MEAN-FIELD POPULATIONS OF TWO SPIN-SPLIT LEVELS

Model and claim

I take one hole with two states, patterned on the spin-split valence bands at the K valley of MoS2. Level 0 is the hole in the upper band, level 1 the hole in the lower band. Hole energies count downwards, so level 1 lies higher by Δ. I set Δ to an assumed 150 meV, and the numbers below belong to this model.

The hole flips its spin through a classical coordinate X = Σ g_k Q_k of harmonic ions with unit mass, frequencies ω_k and momenta P_k. With σx the flip operator, the electronic Hamiltonian is

H = Δ |1⟩⟨1| − X σx.

Apart from X, I keep the Kohn–Sham potential frozen, so H does not depend on the density. In Ehrenfest dynamics the ions feel the expectation value of H. With amplitudes c₀, c₁ I write

p = |c₁|², ρ = c₀* c₁ = √(p(1−p)) e^(−iφ), s = ⟨σx⟩ = 2√(p(1−p)) cos φ,

and the conserved energy is

E = Δp − X s + Σ (P_k² + ω_k² Q_k²)/2.

Let β = 1/kT, x = βΔ and Ω = Δ/ħ. The claim, for weak coupling, is

⟨p⟩ = m(x) = 1/x − 1/(eˣ − 1),

whereas the Boltzmann population of level 1 is b(x) = 1/(1 + eˣ).

The Schrödinger equation gives the two equations of motion I need:

(1) dp/dt = (2X/ħ) Im ρ
(2) dρ/dt = −iΩρ + (iX/ħ)(1 − 2p)

Route A: counting phase space

Step 1. Equations (1) and (2), written in p and φ, read

ħ dp/dt = −∂E/∂φ, dφ/dt = ∂E/∂(ħp).

So ħp and φ are a canonical pair, and the ions obey Hamilton's equations with the same E. By Liouville's theorem the whole flow conserves the volume dp dφ Π dQ_k dP_k.

Step 2. On the Bloch sphere with polar angle θ measured from level 0, p = (1 − cos θ)/2. Hence sin θ dθ dφ = 2 dp dφ: equal areas of the sphere carry equal phase-space volume, and p is uniform on [0, 1] before any energy weight enters.

Step 3. I let the trajectory cover its energy surface uniformly and drop −Xs from the energy balance in the weak-coupling limit. When the hole holds Δp, the ions hold E − Δp. The phase volume of N oscillators below energy ε is that of a 2N-dimensional ellipsoid, proportional to ε^N, so their density of states goes as ε^(N−1). With E = NkT the weight of p is

(1 − xp/N)^(N−1) → e^(−xp) as N → ∞.

Step 4. The normalising integral is

Z(x) = ∫₀¹ e^(−xp) dp = (1 − e^(−x))/x.

Then

⟨p⟩ = −d ln Z/dx = 1/x − e^(−x)/(1 − e^(−x)) = 1/x − 1/(eˣ − 1).

This is m(x).

Route B: following the energy exchange in time

Here I put no weight on the Bloch sphere. The temperature enters through the ions, and I follow p.

Step 1: the force from the ions. Solving the driven oscillators gives

X(t) = ξ(t) + ∫₀ᵗ χ(τ) s(t−τ) dτ, χ(τ) = Σ g_k² sin(ω_kτ)/ω_k.

The free part ξ is Gaussian with zero mean if the free ions are thermal. Equipartition gives

C(τ) = ⟨ξ(t)ξ(t−τ)⟩ = kT Σ g_k² cos(ω_kτ)/ω_k²,

so χ(τ) = −β dC/dτ. I take a dense spectrum, so that C decays, and define

S = ∫ C(τ) cos Ωτ dτ over all τ, Γ = S/ħ², with Γ > 0.

I now work to second order in g_k, over time intervals long against 1/Ω and the memory of C, but short against 1/Γ. The phase φ then averages out.

Step 2: drift from the noise. The part of ρ driven by ξ follows from (2):

ρ₁(t) = (i/ħ)(1 − 2p) ∫ ξ(t−τ) e^(−iΩτ) dτ, τ > 0.

Inserted in (1) and averaged, it gives

(2/ħ²)(1 − 2p) ∫₀^∞ C cos Ωτ dτ = Γ(1 − 2p).

Step 3: drift from the back-reaction. The free motion has Im ρ = −√(p(1−p)) sin φ, and s(t−τ) contains cos(φ − Ωτ). The phase average of sin φ cos(φ − Ωτ) is ½ sin Ωτ, so (1) gives

−(2/ħ) p(1−p) ∫₀^∞ χ sin Ωτ dτ.

Integrating by parts with χ = −β dC/dτ turns the integral into βΩS/2. This drift is therefore −xΓp(1−p).

Step 4: spreading. To first order the change of p is −(2/ħ)√(p(1−p)) ∫ ξ sin φ dt. Its mean square per unit time is 2Γp(1−p). Higher moments drop out in the weak-coupling limit.

Step 5: the mean, without a distribution. For any smooth function h(p), Steps 2 to 4 give

d⟨h⟩/dt = Γ ⟨ p(1−p) h″ + [1 − 2p − x p(1−p)] h′ ⟩.

Put y = p(1−p) h′. The bracket becomes y′ − xy. I look for a y that makes it p − m with a constant m, and that vanishes at p = 0 and p = 1 so that h′ stays finite. The general solution of y′ − xy = p − m is

y = −p/x + γ + κ e^(xp), γ = (m − 1/x)/x.

The condition at p = 0 gives κ = −γ. The condition at p = 1 gives γ = −1/[x(eˣ − 1)]. Equating the two forms of γ yields

m = 1/x − 1/(eˣ − 1),

y = (1/x) [ (e^(xp) − 1)/(eˣ − 1) − p ].

So d⟨h⟩/dt = Γ(⟨p⟩ − m). Integrated from 0 to t₁, this says that the time average of ⟨p⟩ equals

m + [⟨h⟩(t₁) − ⟨h⟩(0)]/(Γt₁).

Since h is bounded, the average tends to m(x) from every initial state.

Where detailed balance fails

Two levels that exchange population at rates k↑ and k↓ reach the Boltzmann ratio if k↑/k↓ = e^(−x). In Route B a hole prepared in level 0 has dp/dt = Γ, and one prepared in level 1 has dp/dt = −Γ. The two initial rates are equal, because the back-reaction carries the factor p(1−p) and vanishes in both pure levels. It acts on superpositions, and there it pulls the mean below 1/2.

The difference from Boltzmann is

m − b = 1/x − 1/(eˣ − 1) − 1/(eˣ + 1) = 1/x − 1/sinh x.

It is positive for x > 0, since sinh x > x. For x → 0 it vanishes as x/6. For x → ∞ it approaches 1/x = kT/Δ, while b falls as e^(−x). Cooling thus removes the error as a power of T.

This contrast between a power law and an exponential shows when m and b are plotted against temperature, with Δ held at 150 meV. On cooling, m merges with its cold limit kT/Δ, while b drops away from both by orders of magnitude.

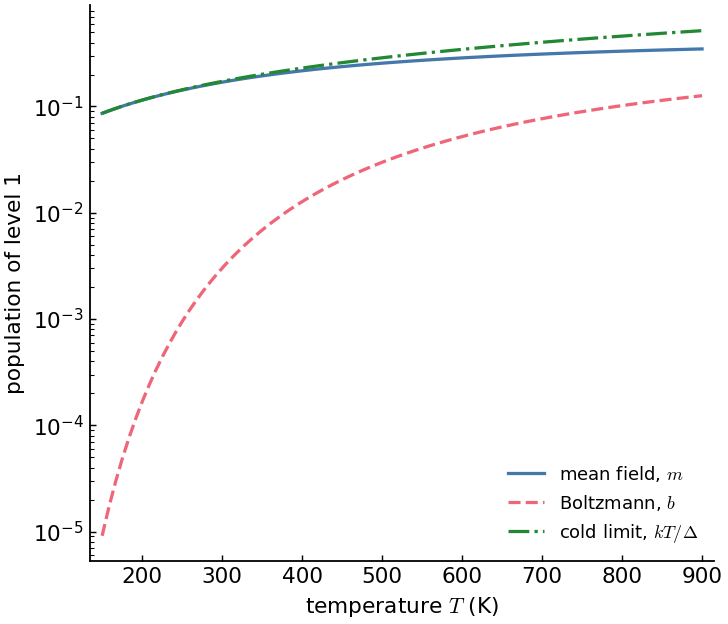

For the assumed gap:

T = 150 K: x = 11.6, m = 0.0862, b = 9.12 × 10⁻⁶, m − b = 0.0862
T = 300 K: x = 5.80, m = 0.169, b = 0.00301, m − b = 0.166
T = 600 K: x = 2.90, m = 0.287, b = 0.0521, m − b = 0.234

Going from 300 K to 150 K divides the mean-field population by 1.97 and the Boltzmann population by 330. If I read the mean-field population at 300 K as a Boltzmann one, I infer a temperature of 1090 K for the hole.

What each route assumes

Both routes assume two levels, a pure electronic state on each trajectory, classical ions that feel the mean force, a frozen Kohn–Sham potential apart from X, and weak coupling.

Route A also assumes that the trajectory covers its energy surface uniformly, and that the number of oscillators goes to infinity. It needs no separation of time scales and no rate Γ. Weak coupling enters through the dropped energy −Xs: in a canonical weight at finite coupling, integrating out the Q_k leaves the extra factor exp(βs² Σ g_k²/(2ω_k²)), which tends to 1 as the g_k go to zero.

Route B does not assume uniform coverage of the energy surface; convergence of the time average follows from Step 5. In its place it assumes thermal free ions with a dense spectrum, a decaying memory, spectral weight at Ω so that Γ > 0, and relaxation slow against both the memory time and 1/Ω.